PHOTON-LIMITED CEILING ON THE PHOTOETCH RATE

Problem. A flat semiconductor surface dissolves in an electrolyte under monochromatic light of irradiance I and vacuum wavelength λ. Each dissolved formula unit consumes z holes. Show that the mean etch rate v obeys

v ≤ (1 − R) I λ Vm / (h c NA z),

where R is the reflectance and Vm the molar volume of the solid. State when equality holds, and evaluate the ceiling for a GaN model layer with z = 3 under the 365 nm mercury line.

SOLUTION

Premises and conventions

(a) I is the power per unit area of the etched surface, taken in the electrolyte directly in front of it. I and R are constant during the etch. R is the fraction of the incident power that returns into the electrolyte.

(b) Each absorbed photon creates at most one hole.

(c) Light is the sole net source of holes. The net recombination rate in the solid is nowhere negative, no holes enter through the back face, and the electrolyte injects none.

(d) The solid holds at least as many holes at the end of the counted interval as at its start. A constant hole content meets this condition with equality.

(e) Every dissolved formula unit takes z holes from the solid. There is no hole-free chemical dissolution and no current multiplication, which means that no reaction intermediate replaces a hole by injecting an electron into the conduction band.

(f) The solid is compact, it recedes as a plane, and all removed material has dissolved.

Step 1. Holes per formula unit of GaN

Take dissolution to Ga³⁺ and nitrogen gas:

GaN + n h⁺ → a Ga³⁺ + b N₂.

The gallium balance gives a = 1. The nitrogen balance gives 2b = 1, so b = 1/2. The charge balance gives n = 3a = 3. By premise (e) all three charges are holes from the solid, hence z = 3.

Step 2. From irradiance to photon flux

One photon carries the energy hc/λ. The number of photons that strike unit area in unit time is therefore

Φ = I / (hc/λ) = I λ / (h c).

The frequency, and with it the photon energy, is the same in the electrolyte as in vacuum. This is why λ is the vacuum wavelength.

Step 3. Absorbed photons

Let B be the fraction of the incident power that leaves through the back face. Energy conservation gives the absorbed fraction

A = 1 − R − B ≤ 1 − R, since B ≥ 0.

Let G(x,t) be the number of holes generated by light per unit volume and time. Premise (b) then gives

∫ G dx ≤ A Φ ≤ (1 − R) Φ,

with the integral taken over the thickness of the solid.

Step 4. Hole balance with a moving surface

Let the solid fill the range s(t) < x < ℓ. The etched surface lies at s and moves with velocity ds/dt; the back face ℓ is fixed. Let p be the hole density, J the hole flux counted positive towards larger x, and U the net recombination rate. Conservation of holes reads

∂p/∂t + ∂J/∂x = G − U.

The hole content per unit area is H(t) = ∫ p dx from s to ℓ. Since the lower limit moves, Leibniz's rule gives

dH/dt = ∫ (∂p/∂t) dx − (ds/dt) p(s).

Insert the conservation law and integrate ∂J/∂x:

dH/dt = ∫ (G − U) dx − J(ℓ) + J(s) − (ds/dt) p(s).

The number of holes that cross the moving surface out of the solid, per unit area and time, is

K = (ds/dt) p(s) − J(s).

The first term counts holes overtaken by the surface, the second those that flow towards it. Solving for K,

K = ∫ G dx − ∫ U dx − J(ℓ) − dH/dt.

Now integrate over an etch of duration θ:

∫ K dt = ∫∫ G dx dt − ∫∫ U dx dt − ∫ J(ℓ) dt − [H(θ) − H(0)].

By premise (c), U ≥ 0 and J(ℓ) ≥ 0. By premise (d), H(θ) − H(0) ≥ 0. Each of the last three terms can thus lower the result but cannot raise it. With Step 3,

∫ K dt ≤ (1 − R) Φ θ.

Step 5. From holes to dissolved formula units

Let N be the number of formula units dissolved per unit area during θ. They consume zN holes. Holes that recombine at the surface or oxidise the electrolyte are also contained in ∫ K dt, so

z N ≤ ∫ K dt ≤ (1 − R) Φ θ.

Step 6. From formula units to etch rate

One formula unit occupies the volume Vm/NA. By premise (f) the etched depth is D = N Vm/NA, and the mean rate is v = D/θ. Hence

v = N Vm / (NA θ) ≤ (1 − R) Φ Vm / (NA z).

Inserting Φ from Step 2 gives

v ≤ v_max = (1 − R) I λ Vm / (h c NA z).

This is the required result.

Step 7. Equality and equivalent forms

Equality requires every inequality above to be an equality: no light leaves through the back face, each absorbed photon gives one hole, there is no net recombination in the solid, no hole leaves through the back face, the hole content is the same at the end as at the start, and every hole that reaches the surface serves dissolution.

Let e be the elementary charge. The largest photocurrent density is j_max = e (1 − R) Φ. With the Faraday constant F = e NA the ceiling becomes

v_max = j_max Vm / (z F),

which is Faraday's law applied to that current.

Premise (e) can be relaxed to see its effect. If m of the z charges per formula unit were supplied by electron injection, with m < z, each unit would consume z − m holes. Step 5 would then contain z − m in place of z, and the ceiling would rise by the factor z/(z − m).

Step 8. A case that approaches the ceiling

Consider a thick, field-free n-type solid with absorption coefficient α, hole diffusion coefficient Dp and hole lifetime τ. Depth x is measured from the surface. The surface removes every arriving hole for dissolution, and its motion is set to zero in the hole equation. Each absorbed photon gives one hole. Write Φ₀ = (1 − R)Φ and L = √(Dp τ). In the steady state the excess hole density obeys

Dp p″ − p/τ + α Φ₀ exp(−αx) = 0, with p(0) = 0 and p → 0 at great depth.

For αL ≠ 1 the solution is

p = α Φ₀ τ [exp(−x/L) − exp(−αx)] / (α²L² − 1).

Both exponentials vanish at great depth, and their difference vanishes at x = 0. Substitution confirms the differential equation: the first exponential solves its homogeneous part, and the second balances the source. The flux to the surface is

Dp p′(0) = Φ₀ αL(αL − 1)/(α²L² − 1) = Φ₀ αL/(1 + αL).

The last form also covers αL = 1 by continuity. The etch rate is therefore v_max αL/(1 + αL). It lies below v_max for every finite αL and tends to v_max as αL → ∞. Within this model, no smaller ceiling would hold for all values of αL.

Step 9. Numerical illustration: GaN layer under the mercury line

Given: λ = 365 nm, I = 200 W/m², z = 3, temperature 300 K, initial layer thickness d₀ = 2000 nm, required etch depth D = 500 nm.

Assumed for the model: reflectance R = 0.2 and molar volume Vm = 14 cm³/mol.

The photon energy is hc/λ = 3.397 eV. The compiled band gap of wurtzite GaN at 300 K is 3.44 eV (Dahvyd Wing 2021), which corresponds to a wavelength of 360.4 nm. The photon energy is thus smaller than the gap by 43 meV, and a photon cannot by its own energy lift an electron across a sharp gap of this size. The model therefore contains tail states at the band edges, with an assumed absorption coefficient α = 10⁴ cm⁻¹ at this wavelength. The ceiling v_max remains valid, because its derivation uses the number of absorbed photons and not the mechanism of absorption.

The incident photon flux is

Φ = Iλ/(hc) = 3.67 × 10¹⁶ cm⁻² s⁻¹.

The general ceiling follows as

v_max = 2.28 nm/s = 137 nm/min.

The corresponding current density is j_max = 47.1 A/m².

The finite layer permits a tighter bound. Let the light pass through it once at normal incidence, without reflection at the back face. At thickness d the absorbed fraction is

A = (1 − R) ∫ α exp(−αx) dx from 0 to d = (1 − R)[1 − exp(−αd)].

This fraction grows with d. Since etching does not thicken the layer, A never exceeds its value at d₀. Replacing 1 − R in Steps 4 to 6 by that value gives

v ≤ v_max [1 − exp(−αd₀)] = 1.97 nm/s = 118 nm/min.

Removing the depth D therefore takes at least

θ_min = D / {v_max [1 − exp(−αd₀)]} = 254 s.

How thick must the layer be before its single-pass bound comes close to the general ceiling v_max? The plot shows v_max [1 − exp(−αd₀)] against d₀ for the assumed α and for half and twice that value, with λ = 365 nm, I = 200 W/m², R = 0.2, Vm = 14 cm³/mol and z = 3 held fixed. For the assumed α the bound reaches 95 % of v_max at d₀ = 3/α = 3000 nm, and weaker absorption requires a proportionally thicker layer.

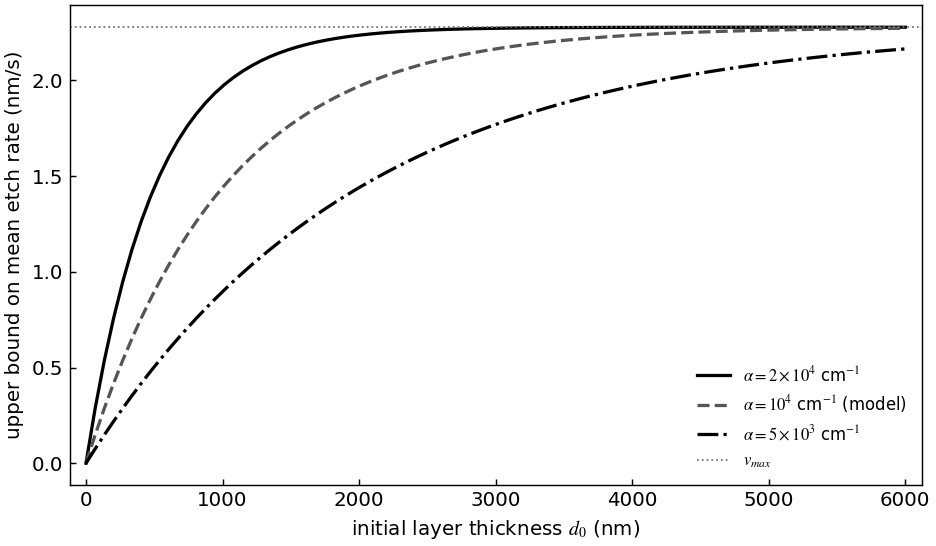

Answer for the model layer: the general photon-limited ceiling is 137 nm/min, and single-pass absorption in the assumed band tail lowers it to 118 nm/min.